Dear Marta,

You asked how the lattice heat capacity of ZnO changes when ¹⁸O replaces ¹⁶O. At high temperature the change per mole goes to zero, and at low temperature the heavier crystal has the larger molar heat capacity. A comparison per gram gives a different answer, in places with the opposite sign. I set out that wrong answer first, then its repair.

CONVENTIONS AND MODEL

C is the lattice heat capacity at constant volume per mole of ZnO formula units, and c = C/M is the same quantity per gram. M = m_Zn + m_O is the formula mass, read as a molar mass in c. The crystal is harmonic, and its lattice parameters and force constants are the same for both isotopes. It is taken in the limit of large size, where the three uniform translations add nothing per mole. The masses are m_Zn = 65.38 amu for every zinc atom, m₁₆ = 15.995 amu and m₁₈ = 17.999 amu. Labels 16 and 18 on C, c and M name the oxygen isotope. The isotope exponent between the two crystals is

n = ln(C₁₈/C₁₆) / ln(m₁₈/m₁₆).

For numbers at finite temperature I use a model crystal with the masses of ZnO. It has three equal polarisations and a scaled wave number q from 0 to 1, averaged with the weight 3q² of a sphere. Its force-constant matrix, in the order Zn, O, is assumed to be

Φ(q) = κ [[1, −cos(πq/2)], [−cos(πq/2), 1]],

with an assumed force constant κ = 150 N/m. Dividing by the square roots of the masses and solving the 2 × 2 eigenvalue problem gives

ω±² = κ [M ± √(M² − 4 m_Zn m_O sin²(πq/2))] / (2 m_Zn m_O).

With x = ħω/(k_B T), one mode contributes k_B e(x) to the heat capacity, where

e(x) = (x/2)² / sinh²(x/2).

Hence C = 3R ∫₀¹ 3q² [e(x₊) + e(x₋)] dq.

THE WRONG ATTEMPT (its result is false)

W1. The masses enter C through the frequencies, so two heat capacities at one temperature reveal the isotope effect.

W2. Take one gram of each crystal. At 300 K the model gives c₁₆ = 0.5138 J/(g K) and c₁₈ = 0.5086 J/(g K).

W3. Put these values into the exponent:
n = ln(c₁₈/c₁₆) / ln(m₁₈/m₁₆) = −0.0861.

W4. Wrong conclusion: the heavier isotope changes the heat capacity of the lattice by −1.01 %, so a lattice with heavier oxygen stores less heat per kelvin.

THE SYMPTOM

Warm the model to 1200 K. The exponent formed as in W3 becomes −0.197, farther from zero than at 300 K. Yet equipartition gives each of the six modes per formula unit the heat capacity k_B in the classical limit. There C = 6R for both isotopes, and n must go to zero.

The sign is a second symptom. The derivative of the mode function is

de/dx = (x/2) [1 − (x/2) coth(x/2)] / sinh²(x/2),

which is negative for x > 0 because tanh y < y for y > 0. A mode therefore gains heat capacity when its frequency falls. Step 2 below shows that added mass raises no frequency, so a negative n is impossible for a fixed number of atoms.

THE FAULTY LINE

It is W2. One gram of Zn¹⁸O holds fewer formula units than one gram of Zn¹⁶O, by the factor M₁₆/M₁₈. The two sums over modes therefore run over different numbers of modes, and W3 books the missing modes as an effect of the isotope on the lattice. Since c = C/M,

ln(c₁₈/c₁₆) = ln(C₁₈/C₁₆) − ln(M₁₈/M₁₆).

The last term contains neither temperature nor force constants.

THE MENDED DERIVATION

Step 1: free energy. Write the Hamiltonian as H = Σ p²/(2m) + V, with V independent of the masses. From F = −k_B T ln Tr exp(−H/k_B T) and the cyclic property of the trace, ∂F/∂m_i = ⟨∂H/∂m_i⟩. The mass of sublattice i appears in its kinetic energy K_i, which is proportional to 1/m_i at fixed momenta. Thus

∂F/∂ln m_i = −⟨K_i⟩.

Now use C = −T ∂²F/∂T², with F and K_i taken per mole:

∂C/∂ln m_i = T ∂²⟨K_i⟩/∂T².

In the classical limit ⟨K_i⟩ is (3/2)RT for a sublattice with one atom per formula unit. This is linear in T, so the mass drops out of C while it remains in F.

Integrating ⟨K_O⟩ over ln m_O from ¹⁶O to ¹⁸O gives F₁₈ − F₁₆ = −562 J/mol for the model at 300 K. The classical expression −(3/2)RT ln(m₁₈/m₁₆) gives −442 J/mol. The quantum value is the lower one, because each mode's mean kinetic energy, (ħω/4) coth(x/2), exceeds k_B T/2.

Step 2: frequencies. Let D be the dynamical matrix, the force constants divided by the square roots of the two masses concerned. Let w_i be the share of sublattice i in the squared norm of a mode's eigenvector, so that Σ_i w_i = 1. Each index of D that belongs to sublattice i brings a factor m_i^(−1/2). First-order perturbation theory then gives

∂ln ω/∂ln m_i = −w_i/2.

For degenerate modes, the eigenvectors are chosen to diagonalise the perturbation. As w_i ≥ 0, no frequency rises with mass. Together with de/dx < 0 this yields ∂C/∂ln m_i ≥ 0.

Step 3: the sum rule. Multiply every mass by λ. Then D is divided by λ, each ω by √λ, and each x becomes ħω/(k_B T√λ). Therefore

C(T, λm) = C(T√λ, m).

Differentiation at λ = 1 gives

Σ_i ∂ln C/∂ln m_i = (1/2) ∂ln C/∂ln T.

A monatomic crystal has one mass, so its C depends on T√m alone, and the left side is the single derivative d ln C/d ln m. In a compound the partial derivatives share the same total. For model Zn¹⁶O at 300 K the oxygen part is 0.126 and the zinc part 0.0384. Half the logarithmic slope in temperature is 0.164, which is their sum.

Step 4: low temperature. Let the acoustic branches be linear at small wave number, and let T be so low that they alone carry heat. In three dimensions C is then proportional to T³, and the sum rule gives 3/2. In a long acoustic wave all atoms of a cell move together, so their eigenvector components are proportional to √m_i. In ZnO this means w_i = m_i/M, and

∂ln C/∂ln m_i → (3/2) m_i/M.

Integrated between the isotopes, this is C₁₈/C₁₆ → (M₁₈/M₁₆)^(3/2). With the masses above, the molar heat capacity rises by 3.72 %. This low-temperature ratio contains no assumed force constant.

Step 5: high temperature. For small x, e(x) = 1 − x²/12 + …, so the sum rule's right side tends to ⟨x²⟩/12, averaged over all modes. This falls as T⁻². For oxygen in the model, the sum of w_O ω² over the six modes per formula unit is the trace of the oxygen block of D, namely 3κ/m_O. With C → 6R,

∂ln C/∂ln m_O → ħ²κ / (24 m_O k_B² T²).

The isotope effect on the molar heat capacity vanishes, as equipartition demands.

THE SIZE OF THE ERROR

Multiply each reading per gram by the molar mass of its own sample before forming the ratio. At 300 K the model then gives C₁₆ = 41.81 J/(mol K) and C₁₈ = 42.41 J/(mol K). The correct exponent is n = 0.120, and the correct change is an increase of 1.43 %, where the wrong attempt found −1.01 %.

The exponent per gram is too low by

L = ln(M₁₈/M₁₆) / ln(m₁₈/m₁₆) = 0.206.

This shift follows from the masses alone and is the same at every temperature. At 300 K it amounts to 1.72 times the model's correct exponent. The model gives:

T in K; n per mole (correct); n per gram (wrong)
2; 0.309; 0.103
100; 0.281; 0.0750
300; 0.120; −0.0861
1200; 0.00889; −0.197

The correct column starts near (3/2)L and tends to zero at high temperature. The wrong one starts near L/2 and tends to −L. If both masses are varied, the derivatives per gram sum to (1/2) ∂ln C/∂ln T − 1. That sum runs from 1/2 to −1, where the molar sum runs from 3/2 to 0.

At which temperatures does the comparison per gram give even the wrong sign? The plot shows both exponents for the model against temperature, with the masses above and κ = 150 N/m held fixed. The exponent per mole stays positive, while the one per gram is negative in two separate ranges: in a dip that lies wholly below 100 K, and again from a temperature between 100 K and 300 K up to the end of the plot.

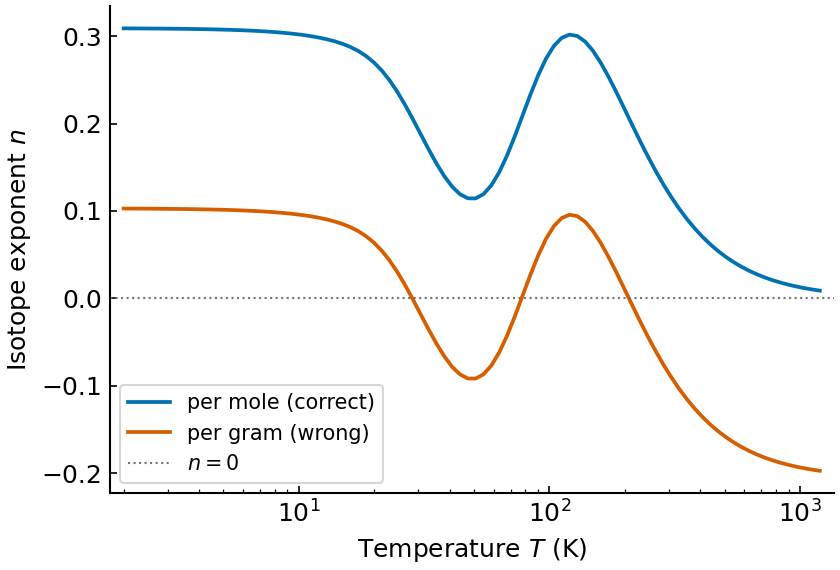

For your two samples, the ratio per gram becomes the molar ratio when you multiply it by M₁₈/M₁₆ = 1.0246.

With best regards,
Henrik